\section*{Fusion rules and quantum dimensions of $SU(2)_k$ anyons}

I fix a positive integer level $k$, write $K=k+2$, and start from the current algebra
\begin{equation}\label{eq:alg}
[J^a_p,J^b_q]=i\epsilon^{abc}J^c_{p+q}+\frac{k}{2}\,p\,\delta^{ab}\delta_{p+q,0},
\qquad (J^a_p)^\dagger=J^a_{-p}.
\end{equation}
Here $p$ and $q$ are integers, repeated indices $a,b,c=1,2,3$ are summed, and $J^\pm_p=J^1_p\pm iJ^2_p$. A primary multiplet $|j,m\rangle$ is a spin-$j$ multiplet of the zero modes that is annihilated by all modes with $p>0$. I identify the anyon types with the irreducible positive-norm representations built on such multiplets and label them by $j$.

I write fusion as $j_1\times j_2=\sum_{j_3}N_{j_1j_2}^{j_3}\,j_3$, where $N_{j_1j_2}^{j_3}$ counts the independent ways in which $j_1$ and $j_2$ combine into $j_3$. I assume that fusion is commutative and associative, that $j=0$ is its unit, and that spin $1/2$ adds like ordinary angular momentum,
\begin{equation}\label{eq:half}
\tfrac12\times j=(j-\tfrac12)+(j+\tfrac12),
\end{equation}
with any term dropped whose label is not an anyon type.

\subsection*{Problem 1. Labels and conformal weights}

Find the allowed $j$. Then fix $\gamma$ in the Sugawara operator
\begin{equation}
L_0=\gamma\Big(J^a_0J^a_0+2\sum_{p>0}J^a_{-p}J^a_p\Big)
\end{equation}
by requiring that a mode $J^a_{-1}$ raise its eigenvalue by one, and obtain the weight $h_j$ of the primary multiplet.

\textbf{Solution.} I consider $|v\rangle=J^+_{-1}|j,j\rangle$. Equation \eqref{eq:alg} gives $[J^-_1,J^+_{-1}]=k-2J^3_0$, so $\langle v|v\rangle=k-2j$. This cannot be negative, hence $j\le k/2$. By the existence theorem for integrable highest-weight representations, each such $j$ occurs.

The state $|v\rangle$ has $J^3_0=j+1$ and is annihilated by $J^+_0$, so $J^a_0J^a_0$ acts on it as $(j+1)(j+2)$. It is also annihilated by $J^3_1$, by $J^+_1$ and by all modes with $p\ge2$. The sum over $p$ therefore reduces to $J^+_{-1}J^-_1|v\rangle=(k-2j)|v\rangle$, the factor 2 included, and
\begin{equation}
L_0|v\rangle=\gamma\,[(j+1)(j+2)+k-2j]\,|v\rangle=\gamma\,[j(j+1)+K]\,|v\rangle .
\end{equation}
On the primary multiplet $L_0=\gamma j(j+1)$. Since $|v\rangle$ is nonzero for $j=0$, the required step of one gives $\gamma=1/K$. There are thus $k+1$ types, with
\begin{equation}\label{eq:h}
h_j=\frac{j(j+1)}{k+2},\qquad j=0,\tfrac12,1,\dots,\tfrac k2 .
\end{equation}

\subsection*{Problem 2. Diagonalising fusion with spin $1/2$}

Define the fusion matrices by $(N_{j_1})_{j_2j_3}=N_{j_1j_2}^{j_3}$. Find the eigenvalues and orthonormal eigenvectors of $A=N_{1/2}$.

\textbf{Solution.} By \eqref{eq:half}, $A$ is the hopping matrix of an open chain whose $k+1$ sites are the allowed labels. Its eigenvalue equation is
\begin{equation}
u_{j-1/2}+u_{j+1/2}=\lambda u_j,\qquad u_{-1/2}=u_{(k+1)/2}=0 .
\end{equation}
The choice $u_j=\sin[(2j+1)\theta]$ solves the recursion with $\lambda=2\cos\theta$ and meets the first boundary condition. The second requires $\sin K\theta=0$, so
\begin{equation}\label{eq:theta}
\theta_l=\frac{\pi(2l+1)}{K},\qquad \lambda_l=2\cos\theta_l,\qquad l=0,\tfrac12,\dots,\tfrac k2 .
\end{equation}
These $k+1$ eigenvalues are distinct and $A$ is real and symmetric, so the eigenvectors are orthogonal and complete. For their norm I use $\sum_{r=0}^{K-1}\cos2r\theta_l=0$, a sum over powers of a $K$th root of unity different from one. It gives $\sum_ju_j^2=K/2$. The normalised eigenvectors are the columns of
\begin{equation}\label{eq:S}
S_{jl}=\sqrt{\frac{2}{k+2}}\,\sin\frac{\pi(2j+1)(2l+1)}{k+2}.
\end{equation}
This matrix is symmetric and orthogonal, so $S^2=1$.

\subsection*{Problem 3. The Verlinde formula}

Show that $S$ diagonalises every fusion matrix, and express $N_{j_1j_2}^{j_3}$ through $S$.

\textbf{Solution.} Associativity and commutativity make the fusion matrices obey the fusion rules themselves:
\begin{equation}\label{eq:rep}
N_{j_1}N_{j_2}=\sum_{j_3}N_{j_1j_2}^{j_3}N_{j_3}.
\end{equation}
In particular $N_{j+1/2}=AN_j-N_{j-1/2}$ for $\tfrac12\le j<k/2$, with $N_0=1$. Each $N_j$ is therefore a polynomial in $A$ and shares its eigenvectors. The functions
\begin{equation}
\chi_j(\theta)=\frac{\sin[(2j+1)\theta]}{\sin\theta}
\end{equation}
satisfy the same recursion with $A$ replaced by $2\cos\theta$, and start from $\chi_0=1$ and $\chi_{1/2}=2\cos\theta$. The eigenvalue of $N_j$ on column $l$ is then $\chi_j(\theta_l)=S_{jl}/S_{0l}$. The remaining relation at the end of the chain, $AN_{k/2}=N_{(k-1)/2}$, holds because $\chi_{(k+1)/2}(\theta_l)=0$. Writing out the spectral decomposition of $N_{j_1}$, I obtain the Verlinde formula
\begin{equation}\label{eq:ver}
N_{j_1j_2}^{j_3}=\sum_l\frac{S_{j_1l}\,S_{j_2l}\,S_{j_3l}}{S_{0l}},
\end{equation}
where $l$ runs over all $k+1$ labels. No complex conjugate appears because $S$ is real.

\subsection*{Problem 4. Truncated fusion}

Evaluate the coefficients \eqref{eq:ver} for arbitrary allowed $j_1$ and $j_2$.

\textbf{Solution.} By \eqref{eq:rep} they are the coefficients of $\chi_{j_1}\chi_{j_2}$ expanded in the $\chi_j$ with $j\le k/2$ at the angles $\theta_l$. This expansion is unique because $S$ is invertible, so it is enough for me to find one.

For any angle, $2\sin\theta\,\sin[(2j+1)\theta]=\cos2j\theta-\cos(2j+2)\theta$. I sum this in unit steps of $j$ from $|j_1-j_2|$ to $s=j_1+j_2$. The right side telescopes to $2\sin[(2j_1+1)\theta]\sin[(2j_2+1)\theta]$, which gives
\begin{equation}\label{eq:cg}
\chi_{j_1}\chi_{j_2}=\sum_{j=|j_1-j_2|}^{s}\chi_j .
\end{equation}
If $s\le k/2$, all labels in this sum are allowed and I am done. Otherwise I use the fact that $K\theta_l$ is a multiple of $\pi$, which implies
\begin{equation}
\chi_{k+1-j}(\theta_l)=-\chi_j(\theta_l).
\end{equation}
The terms from $j=k+1-s$ to $j=s$ all occur in \eqref{eq:cg}: the two ends differ by an integer, and $k+1-s\ge|j_1-j_2|+1$ because neither spin exceeds $k/2$. The reflection $j\to k+1-j$ maps this block onto itself, so its terms cancel in pairs, and a middle term at $j=(k+1)/2$ vanishes. What remains ends at $k-s$. Both cases are contained in
\begin{equation}\label{eq:fus}
j_1\times j_2=\sum_{j=|j_1-j_2|}^{\min(j_1+j_2,\;k-j_1-j_2)}j ,
\end{equation}
with $j$ advancing in unit steps. Every coefficient is 0 or 1. Setting $j_1=k/2$ leaves a single channel, $\tfrac k2\times j=\tfrac k2-j$.

\subsection*{Problem 5. Quantum dimensions and fusion spaces}

Define the quantum dimension $d_j$ as the spectral radius of $N_j$ and compute it. Then find the dimension $D_n(j)$ of the space in which $n$ anyons of spin $1/2$ have total label $j$, and its growth with $n$.

\textbf{Solution.} The column $l=0$ of $S$ has strictly positive entries, and by \eqref{eq:fus} the matrix $N_j$ has non-negative entries. By the Perron--Frobenius theorem the eigenvalue on that column is the spectral radius:
\begin{equation}\label{eq:d}
d_j=\frac{S_{j0}}{S_{00}}=\frac{\sin[\pi(2j+1)/(k+2)]}{\sin[\pi/(k+2)]}.
\end{equation}
It follows that $d_{k/2-j}=d_j$ and $d_{1/2}=2\cos(\pi/K)$. Applying \eqref{eq:rep} to the same column, and using its normalisation, I find
\begin{equation}\label{eq:dd}
d_{j_1}d_{j_2}=\sum_jN_{j_1j_2}^{j}d_j,\qquad
\mathcal D^2\equiv\sum_jd_j^2=\frac1{S_{00}^2}=\frac{K}{2\sin^2(\pi/K)} .
\end{equation}

To count states I add the anyons one at a time and record the total label after each addition. A basis state is then a path of $n$ steps on the chain of Problem 2, leading from $0$ to $j$, so
\begin{equation}\label{eq:count}
D_n(j)=(A^n)_{0j}=\sum_lS_{0l}S_{jl}\,(2\cos\theta_l)^n .
\end{equation}
Under $l\to k/2-l$ the angle becomes $\pi-\theta_l$, and the summand is multiplied by $(-1)^{n+2j}$. Thus $D_n(j)=0$ for odd $n+2j$. For even $n+2j$ the terms $l=0$ and $l=k/2$ are equal, and all other eigenvalues have smaller modulus. Along these values of $n$,
\begin{equation}\label{eq:growth}
\lim_{n\to\infty}\frac{D_n(j)}{d_{1/2}^{\,n}}=2S_{00}S_{j0}=\frac{2d_j}{\mathcal D^2}.
\end{equation}
The quantum dimension $d_{1/2}$ is therefore the asymptotic growth factor per anyon.

The quantum dimension $d_j$ of \eqref{eq:d} is plotted against the level for $j=\tfrac12$, $1$ and $\tfrac32$, with the curves drawn continuously through the allowed integer values of $k$. Each rises with $k$ towards the dimension $2j+1$ of an ordinary spin multiplet, and the cut in the fusion rules lowers it most for the largest spin. The curves meet where $d_{k/2-j}=d_j$ requires it: $d_{1/2}=d_1$ at $k=3$, $d_{1/2}=d_{3/2}$ at $k=4$ and $d_1=d_{3/2}$ at $k=5$.

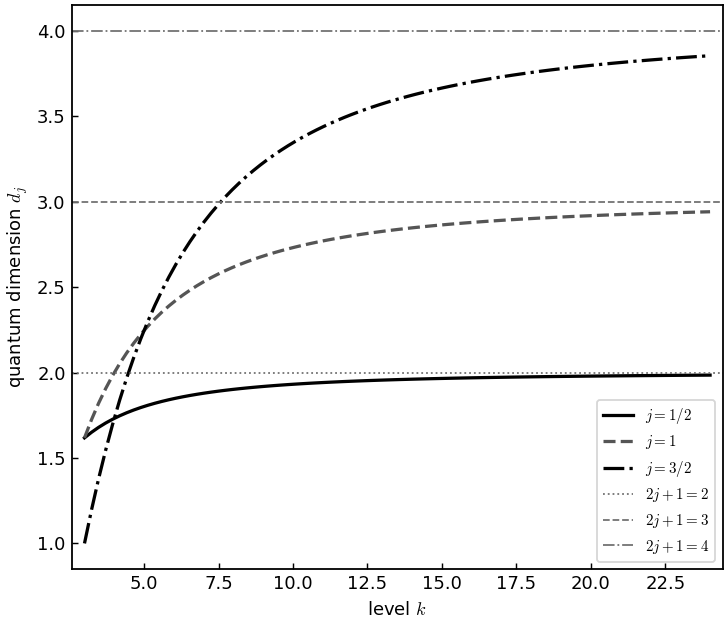

\subsection*{Problem 6. The link between $S$ and the weights}

I take a counterclockwise loop of $j_1$ around $j_2$, in channel $j$, to multiply the state by $\exp[2\pi i(h_j-h_{j_1}-h_{j_2})]$. This is the monodromy of the operator product, with any Aharonov--Bohm phase left out. Average this loop factor with the weights $N_{j_1j_2}^{j}d_j/(d_{j_1}d_{j_2})$, which sum to one by \eqref{eq:dd}.

\textbf{Solution.} With $\theta_0=\pi/K$ I have $e^{2\pi ih_j}=e^{2i\theta_0j(j+1)}$. I define $f(x)=\exp[i\theta_0(2x^2-1)]$, so that
\begin{equation}
2i\sin[(2j+1)\theta_0]\,e^{2\pi ih_j}=f(j+1)-f(j).
\end{equation}
The sum over the channels \eqref{eq:fus} telescopes. Its upper end contributes either $f(s+1)$ or $f(K-s-1)$, and these are equal because $f(K-x)=f(x)$ for integer $2x$. The sum is therefore $f(j_1+j_2+1)-f(j_1-j_2)$ in both cases. Division by $e^{2\pi i(h_{j_1}+h_{j_2})}$ turns the two terms into $\exp[\pm i\theta_0(2j_1+1)(2j_2+1)]$, whence
\begin{equation}
\sum_jN_{j_1j_2}^{j}\,d_j\,e^{2\pi i(h_j-h_{j_1}-h_{j_2})}=\frac{S_{j_1j_2}}{S_{00}} .
\end{equation}
The mean loop factor is
\begin{equation}\label{eq:W}
W_{j_1j_2}=\frac{S_{j_1j_2}S_{00}}{S_{j_10}S_{j_20}},\qquad
W_{\frac12\frac12}=\frac{\cos(2\pi/K)}{\cos(\pi/K)} .
\end{equation}
The matrix that diagonalises fusion thus also fixes the averaged braiding.

\subsection*{Problem 7. Fibonacci numbers at $k=3$}

Find the quantum dimensions and fusion-space dimensions at $k=3$ in terms of the Fibonacci numbers, $F_0=0$, $F_1=1$, $F_{n+1}=F_n+F_{n-1}$.

\textbf{Solution.} The labels are $0,\tfrac12,1,\tfrac32$. Equation \eqref{eq:fus} cuts $1\times1$ at $\min(2,1)=1$, so $1\times1=0+1$. Then \eqref{eq:dd} requires $d_1^2=1+d_1$. Taking the positive root and using $d_{k/2-j}=d_j$, I get
\begin{equation}
d_0=d_{3/2}=1,\qquad d_{1/2}=d_1=\tau=\frac{1+\sqrt5}{2}\approx 1.618.
\end{equation}
Each added anyon gives $D_{n+1}(j)=D_n(j-\tfrac12)+D_n(j+\tfrac12)$, with terms outside the chain dropped. Starting from $D_1(\tfrac12)=1$, I claim that
\begin{equation}
\begin{aligned}
n\text{ odd:}&\quad D_n(\tfrac12)=F_n,\quad D_n(\tfrac32)=F_{n-1},\\
n\text{ even:}&\quad D_n(1)=F_n,\quad D_n(0)=F_{n-1}.
\end{aligned}
\end{equation}
At each step the newly reached interior site receives the sum $F_n+F_{n-1}=F_{n+1}$, and the newly reached end site receives $F_n$. This proves the claim by induction. Binet's formula $F_n=[\tau^n-(-\tau)^{-n}]/\sqrt5$ then gives the growth factor $\tau$, in agreement with \eqref{eq:growth}. For $n=12$ there are 89 states with total label $0$.

\subsection*{Problem 8. The data at $k=4$}

Write out $S$, the dimensions, the weights and the fusion rules at $k=4$, and find $D_n(j)$ in closed form for even $n\ge2$.

\textbf{Solution.} Now $K=6$. With the labels in the order $0,\tfrac12,1,\tfrac32,2$, equation \eqref{eq:S} reads
\begin{equation}\label{eq:S4}
S=\frac1{2\sqrt3}\begin{pmatrix}
1&\sqrt3&2&\sqrt3&1\\
\sqrt3&\sqrt3&0&-\sqrt3&-\sqrt3\\
2&0&-2&0&2\\
\sqrt3&-\sqrt3&0&\sqrt3&-\sqrt3\\
1&-\sqrt3&2&-\sqrt3&1
\end{pmatrix}.
\end{equation}
Equations \eqref{eq:d} and \eqref{eq:h} give
\begin{equation}\label{eq:data}
d_j=1,\ \sqrt3,\ 2,\ \sqrt3,\ 1,\qquad
h_j=0,\ \tfrac18,\ \tfrac13,\ \tfrac58,\ 1,
\end{equation}
and $\mathcal D=2\sqrt3\approx 3.46$. Besides $0\times j=j$ and the single channel $2-j$ of $2\times j$, the rules \eqref{eq:fus} are
\begin{equation}
\begin{aligned}
\tfrac12\times\tfrac12=\tfrac32\times\tfrac32&=0+1, &\qquad \tfrac12\times\tfrac32&=1+2,\\
\tfrac12\times1=\tfrac32\times1&=\tfrac12+\tfrac32, &\qquad 1\times1&=0+1+2 .
\end{aligned}
\end{equation}
The eigenvalues \eqref{eq:theta} are $\sqrt3,1,0,-1,-\sqrt3$. For even $n\ge2$ the zero eigenvalue drops out of \eqref{eq:count}, and the others pair up. From \eqref{eq:S4}, the pair $\pm\sqrt3$ has total coefficient $\tfrac16,\tfrac13,\tfrac16$ for $j=0,1,2$, and the pair $\pm1$ has $\tfrac12,0,-\tfrac12$. Hence
\begin{equation}\label{eq:count4}
D_n(0)=\frac{3^{n/2-1}+1}{2},\qquad D_n(1)=3^{n/2-1},\qquad D_n(2)=\frac{3^{n/2-1}-1}{2}.
\end{equation}

\subsection*{Problem 9. From the algebra to Hall states}

I adopt the Read--Rezayi construction, in which wave functions are conformal blocks of particle and quasihole operators with a neutralising background, and I assume that braiding is given by their monodromy. A chiral boson $\phi$ is normalised so that $e^{i\alpha\phi}$ has weight $\alpha^2/2$ and two such operators contribute $(z-w)^{\alpha\alpha'}$. The parafermion decomposition writes the current as $J^+\propto\psi\,e^{i\sqrt{2/k}\,\phi}$ and the primary field with $m=j$ as $\sigma_j\,e^{ij\sqrt{2/k}\,\phi}$, where $\psi$ and $\sigma_j$ are neutral. The particle operator is
\begin{equation}
\psi\,e^{i\alpha\phi},\qquad \alpha^2=M+\frac2k,\qquad M=0,1,2,\dots
\end{equation}
Find the filling factor, the quasihole charges and weights, and the dependence of the fusion spaces and loop factors on $M$.

\textbf{Solution.} At $M=0$ the particle is the current $J^+$, whose modes commute, so the wave function is symmetric. A general $M$ multiplies it by $\prod_{r<r'}(z_r-z_{r'})^M$, giving bosons for even $M$ and fermions for odd $M$.

Subtracting the boson weights, I find $1-1/k$ for $\psi$ and $h_j-j^2/k$ for $\sigma_j$. I take $N_p$ particles, with $N_p$ a multiple of $k$ so that the fields $\psi$ fuse to the identity. The boson factor then has degree $\alpha^2(N_p-1)$ in one coordinate, while the neutral factor falls off with the power $2(1-1/k)$. The net degree is the number of flux quanta on a sphere, $N_\phi=\alpha^2N_p-M-2$. The ratio $N_p/N_\phi$ therefore tends to
\begin{equation}\label{eq:nu}
\nu=\frac1{\alpha^2}=\frac{k}{Mk+2}.
\end{equation}

I write a quasihole at $w$ as $\sigma_je^{i\beta\phi}$. At $M=0$ its boson factor with a particle is $(z-w)^{2j/k}$. The neutral factor does not depend on $M$, so I keep $\alpha\beta=2j/k$ to keep the wave function single valued and regular in $z$. This adds $2j/k$ to the degree, and at fixed flux it removes $Q_j=2j\nu/k$ particles. Adding $\beta^2/2$ to the weight of $\sigma_j$ gives the quasihole weight $\Delta_j$:
\begin{equation}\label{eq:Q}
Q_j=\frac{2j}{Mk+2},\qquad
\Delta_j=h_j-\frac{j^2}{k}+\frac{2j^2\nu}{k^2}=h_j-\frac{Mj^2}{Mk+2}.
\end{equation}
Changing $M$ alters the boson factor alone, which is one product of powers common to all fusion channels. The dimensions $D_n(j)$ are therefore independent of $M$. For two elementary quasiholes, $j=\tfrac12$, the exponent of their separation in this factor is $\beta^2=1/[k(Mk+2)]$, which differs from its value at $M=0$ by $-M/[2(Mk+2)]$. Their loop factor in channel $j$ is thus
\begin{equation}\label{eq:loop}
\Lambda_j=\exp\Big\{2\pi i\Big[h_j-2h_{1/2}-\frac{M}{2(Mk+2)}\Big]\Big\}.
\end{equation}

\subsection*{Problem 10. Bosons at $\nu=2$ and fermions at $\nu=8/3$}

Model both systems by $k=4$ states. For the electrons, assume two filled, inert Landau levels and a spin-polarised partly filled level described by the state of Problem 9. Find the charge, weight, state count and loop factors of the elementary quasiholes.

\textbf{Solution.} By \eqref{eq:nu}, $M=0$ gives bosons at $\nu=2$. The choice $M=1$ gives fermions at filling $2/3$, and with the two filled levels the total is $8/3$.

For the bosons, \eqref{eq:Q} gives $Q_j=j$ and $\Delta_j=h_j$, so the elementary quasihole lacks half a particle and has weight $1/8$. For the electrons it gives $Q_j=j/3$ and $\Delta_j=j/6$. With electron charge $-e$, the elementary quasihole has charge $+e/6$ and weight $1/12$.

Two elementary quasiholes fuse to $j=0$ or $j=1$. Inserting \eqref{eq:data} into \eqref{eq:loop}, and averaging with the weights $\tfrac13$ and $\tfrac23$ of Problem 6, I obtain
\begin{equation}
\begin{array}{l|ccccc}
 & Q_{1/2} & \Delta_{1/2} & \Lambda_0 & \Lambda_1 & \tfrac13\Lambda_0+\tfrac23\Lambda_1\\ \hline
\text{bosons, }\nu=2 & 1/2 & 1/8 & e^{-i\pi/2} & e^{i\pi/6} & 1/\sqrt3\\
\text{fermions, }\nu=8/3 & 1/6 & 1/12 & e^{-2\pi i/3} & 1 & e^{-i\pi/6}/\sqrt3
\end{array}
\end{equation}
The bosonic average agrees with \eqref{eq:W} at $K=6$. In both model states its modulus is $1/\sqrt3\approx 0.577$, and the ratio of the two channels is $\Lambda_1/\Lambda_0=e^{2\pi i/3}$. A loop therefore changes a superposition of the two channels by more than an overall phase.

The state count \eqref{eq:count4} applies to both systems. A group of $n=12$ elementary quasiholes at fixed positions has 122, 243 and 121 states for total label $0$, $1$ and $2$, respectively. If the states of a given total label are degenerate and equally populated, their entropy per quasihole tends, along even $n$, to
\begin{equation}
\lim_{n\to\infty}\frac{k_B}{n}\ln D_n(j)=k_B\ln\sqrt3\approx 0.549\,k_B .
\end{equation}
The elementary quasiholes of the two model states thus differ in charge and in a channel-independent loop phase, and they share the fusion rules cut at $k=4$ and the quantum dimension $d_{1/2}=\sqrt3\approx 1.732$.